# Thickness of a fluorosilyl layer from shifted Si 2p areas: which peaks count, and why is the density ratio inside the logarithm?

After exposing Si(100) to F atoms I want the thickness $d$ of the layer of SiF, SiF$_2$ and SiF$_3$ groups that covers the crystal. The Si 2p spectrum is fitted with one unshifted component for the crystal and three shifted ones for the groups. My notes give

$$d=\ell\cos\theta\,\ln\!\left(1+\frac{I_\text{layer}}{r\,I_\text{sub}}\right),$$

with $\ell$ the electron attenuation length, $\theta$ the emission angle from the surface normal, and $r=N_\text{layer}/N_\text{Si}$ the ratio of the numbers of Si atoms per volume.

For a dry run I made up these fitted areas, each spectrum on its own arbitrary scale:

| Component | $\theta=0°$ | $\theta=$ 60° |
|---|---|---|
| unshifted | 1000 | 500 |
| SiF | 210 | 277 |
| SiF$_2$ | 110 | 145 |
| SiF$_3$ | 70 | 93 |

I used an assumed $\ell$ of 1.0 nm and an assumed $r$ of 0.6. Putting the three shifted areas into the formula one at a time and adding the three thicknesses gives 0.579 nm at normal emission. Putting in their sum gives 0.501 nm. Which is right? And why does $r$ sit inside the logarithm instead of in front of it?

---

## Answer

The sum is right: $I_\text{layer}$ is the total area of all the fluorine-shifted components, and the logarithm is taken once. The ratio $r$ is inside because it scales the layer's signal, while the thickness enters through an exponential that has to be inverted afterwards.

Below are two derivations. The first adds up the emission from every depth. The second uses no depth integral: it builds the layer slab by slab and follows how the signals change.

### Conventions

- The layer is the region $0<z<d$ below the surface, and the crystal fills $z>d$.
- Every Si atom in the layer carries one, two or three F atoms and contributes to a shifted component. Every Si atom in the crystal contributes to the unshifted one.
- $I$ is a fitted area after background subtraction. It contains both spin-orbit members of the 2p doublet for every component.
- $L=\ell\cos\theta$ is the attenuation length measured along the normal. An electron that starts at depth $z$ travels a path $z/\cos\theta$, so $z/L$ is its path in units of $\ell$.
- $C$ is the detected area per unit depth and per unit Si density in the absence of attenuation. It contains the photon flux, the photoionisation cross-section, the angular distribution, the viewed surface area and the analyser's response. It is taken to be the same for all components and all depths.

## Derivation 1: adding up the depths

An electron keeps its energy over a path $s$ with probability $e^{-s/\ell}$. A sheet of thickness $dz$ at depth $z$, with $n$ Si atoms per volume, therefore adds

$$dI=C\,n\,e^{-z/L}\,dz .$$

**Layer.** Let $n_k(z)$ be the density of Si atoms that carry $k$ F atoms. Their component has the area

$$I_k=C\int_0^d n_k(z)\,e^{-z/L}\,dz,\qquad k=1,2,3 .$$

The individual areas depend on how the groups are arranged in depth. Their sum depends on the total density alone. With $n_1+n_2+n_3=N_\text{layer}$ at every depth in the layer,

$$I_\text{layer}=I_1+I_2+I_3=C N_\text{layer}\int_0^d e^{-z/L}\,dz=C N_\text{layer}L\left(1-e^{-d/L}\right).$$

**Crystal.** Its electrons start below $d$ and cross the layer as well. Since $\ell$ is the same in both regions,

$$I_\text{sub}=C N_\text{Si}\int_d^\infty e^{-z/L}\,dz=C N_\text{Si}L\,e^{-d/L}.$$

**Ratio.** The factors $C$ and $L$ in front cancel:

$$\frac{I_\text{layer}}{I_\text{sub}}=r\,\frac{1-e^{-d/L}}{e^{-d/L}}=r\left(e^{d/L}-1\right).$$

Dividing by $r$, adding 1 and taking the logarithm gives

$$\boxed{\,d=\ell\cos\theta\,\ln\!\left(1+\frac{I_\text{layer}}{r\,I_\text{sub}}\right)}$$

## Derivation 2: growing the layer slab by slab

Here the starting point is a local rule. An electron that crosses a thin slab of thickness $\delta$ at angle $\theta$ is lost from its peak with probability $\delta/L$, up to terms of order $\delta^2$. This holds for slabs of either material, whatever the electron crossed before.

Place such a slab, with Si density $n$, on top of any body. Two things happen to first order in $\delta$:

- each signal from the body below is multiplied by $1-\delta/L$;
- the slab adds its own signal $C n\,\delta$.

**Calibration on the bare crystal.** Let $I_\infty$ be the finite signal of a bare, infinitely deep crystal. Add a slab of the same crystal. The result is again a bare, infinitely deep crystal, so its signal has not changed. To first order in $\delta$,

$$I_\infty=\left(1-\frac{\delta}{L}\right)I_\infty+C N_\text{Si}\,\delta
\quad\Longrightarrow\quad I_\infty=C N_\text{Si}L .$$

**Growth of the layer.** Now add slabs of layer material, and let $x$ be the thickness reached so far. The two rules become

$$\frac{dI_\text{sub}}{dx}=-\frac{I_\text{sub}}{L},\qquad
\frac{dI_\text{layer}}{dx}=C N_\text{layer}-\frac{I_\text{layer}}{L}.$$

The starting values are $I_\text{sub}(0)=I_\infty$ and $I_\text{layer}(0)=0$. This growth is a way of comparing bodies with different layer thicknesses. It makes no statement about the order in which the fluorination took place.

**A conserved combination.** Define $J=I_\text{layer}+r\,I_\text{sub}$. Adding the two equations with these weights gives

$$\frac{dJ}{dx}=C N_\text{layer}-\frac{J}{L}.$$

At the start, $J(0)=r\,C N_\text{Si}L=C N_\text{layer}L$. For this value the right-hand side is zero, so $J$ keeps it at every thickness:

$$I_\text{layer}+r\,I_\text{sub}=C N_\text{layer}L .$$

**An equation for the ratio.** Let $q=I_\text{layer}/I_\text{sub}$. By the quotient rule, the two loss terms cancel:

$$\frac{dq}{dx}=\frac{1}{I_\text{sub}}\left(C N_\text{layer}-\frac{I_\text{layer}}{L}\right)+\frac{q}{L}=\frac{C N_\text{layer}}{I_\text{sub}} .$$

The conserved combination replaces $C N_\text{layer}$ by $(I_\text{layer}+r I_\text{sub})/L$, so that

$$\frac{dq}{dx}=\frac{q+r}{L}.$$

Separate the variables and integrate from the bare crystal, where $q=0$, to the finished layer:

$$\frac{d}{L}=\int_0^{q}\frac{dq'}{q'+r}=\ln\frac{q+r}{r}=\ln\!\left(1+\frac{I_\text{layer}}{r\,I_\text{sub}}\right).$$

With $L=\ell\cos\theta$ this is the boxed result again.

## Your numbers

At normal emission the shifted areas add up to 390. Dividing the summed area by the unshifted one gives $q$ for each spectrum. With your assumed $\ell$ and $r$:

| $\theta$ | $q$ | $d$ (nm) |
|---|---|---|
| 0° | 0.390 | 0.501 |
| 60° | 1.03 | 0.500 |

The two thicknesses agree within 1 %, as the model requires of a single layer seen at two angles.

**Why adding three thicknesses fails.** Write $y_k=I_k/(r I_\text{sub})$. Three separate logarithms add up to the logarithm of a product:

$$\ln\big[(1+y_1)(1+y_2)(1+y_3)\big]>\ln(1+y_1+y_2+y_3).$$

The inequality holds because the product contains the extra positive terms $y_1y_2$, $y_1y_3$, $y_2y_3$ and $y_1y_2y_3$. Each separate use of the formula treats its group as a full layer of density $N_\text{layer}$ lying directly on the crystal, with nothing else above or below it. That is why your first number came out larger.

**You can test $r$ as well.** Let $q_a$ be the ratio at normal emission and $q_b$ the ratio at 60°, where $\cos\theta=1/2$. The model then says

$$1+\frac{q_a}{r}=e^{d/\ell},\qquad 1+\frac{q_b}{r}=e^{2d/\ell}=\left(1+\frac{q_a}{r}\right)^2 .$$

Expanding the square gives $q_b=2q_a+q_a^2/r$, and hence

$$r=\frac{q_a^2}{q_b-2q_a},\qquad d=\ell\,\ln\!\left(\frac{q_b}{q_a}-1\right).$$

Your areas yield $r$ = 0.608 and $d$ = 0.495 nm, with $\ell$ still assumed. The denominator is a difference, which magnifies errors. To first order, raising $q_a$ by 1 % raises this $r$ by 5.12 %, and raising $q_b$ by 1 % lowers it by 4.12 %.

The thickness $d$ from the boxed formula is plotted against $r$ for your summed areas at the two angles, with $\ell$ held at 1.0 nm. Both curves fall as $r$ grows, and they cross at $r$ = 0.608, where the two spectra give the same thickness. They cross at a small angle, so a slight shift of either curve moves the crossing noticeably along the $r$ axis.

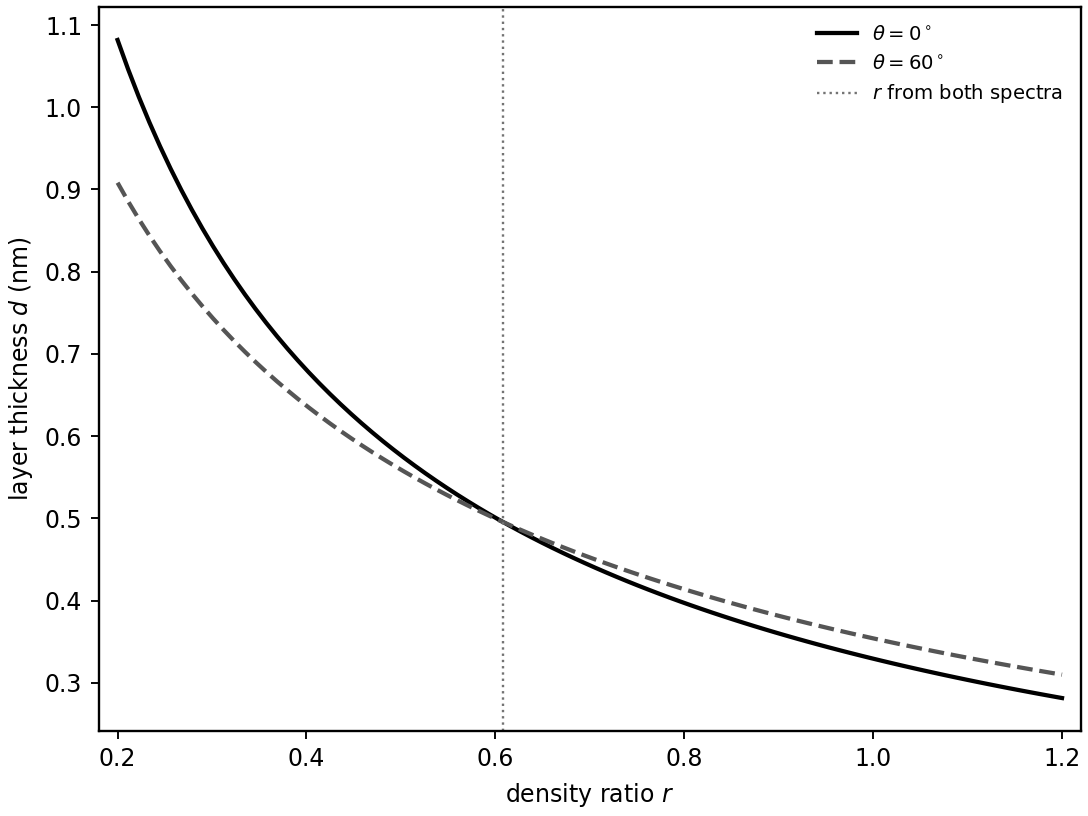

**What if $r$ stays unknown?** The product $r\,d$ is the thickness of crystal that holds as many Si atoms per area as the layer does. Since $\ln(1+y)<y$ for $y>0$,

$$r\,d=r\,\ell\cos\theta\,\ln\!\left(1+\frac{q}{r}\right)<\ell\cos\theta\;q .$$

The right-hand side does not contain $r$. For your normal-emission spectrum the bound is 0.390 nm, and the value with your assumed $r$ is 0.300 nm.

## What each route assumes

**Both routes** use these premises:

1. The surface and the interface are flat and parallel, and the crystal is infinitely deep.
2. The total density of Si atoms is uniform in the layer and uniform in the crystal. The proportions of SiF, SiF$_2$ and SiF$_3$ may vary with depth.
3. The shifted components contain all the layer's Si atoms and none of the crystal's.
4. The factor $C$ is common to all components and depths. This includes a uniform photon flux and excludes intensity changes by photoelectron diffraction.
5. Electrons travel in straight lines and are not refracted at the surface or the interface, so one angle $\theta$ serves throughout.
6. The attenuation length $\ell$ is the same in the layer and in the crystal.

**Derivation 1** takes the exponential survival law over a finite path as given. It then needs the depth profile of the emitters, which it integrates over both regions.

**Derivation 2** takes as given the loss probability in a thin slab and its independence of the electron's earlier path. The exponential law is not put in. In place of the integral over the crystal it uses the fact that an infinitely deep crystal is unchanged by one more slab of itself, together with a finite signal $I_\infty$.

**Dropping premise 6** shows where equal attenuation lengths matter. Let the lengths be $\ell_\text{layer}$ and $\ell_\text{Si}$. The crystal's bare signal becomes $C N_\text{Si}\,\ell_\text{Si}\cos\theta$, and it is weakened in the layer by $e^{-d/(\ell_\text{layer}\cos\theta)}$. The layer's own signal is as before, with $\ell=\ell_\text{layer}$. The ratio is then

$$\frac{I_\text{layer}}{I_\text{sub}}=r\,\frac{\ell_\text{layer}}{\ell_\text{Si}}\left(e^{d/(\ell_\text{layer}\cos\theta)}-1\right),$$

which inverts to

$$d=\ell_\text{layer}\cos\theta\,\ln\!\left(1+\frac{\ell_\text{Si}}{\ell_\text{layer}}\,\frac{I_\text{layer}}{r\,I_\text{sub}}\right).$$

The length in front belongs to the layer, because the layer is what the crystal's electrons have to cross. When the lengths are equal, their ratio inside the logarithm is 1 and the boxed formula returns.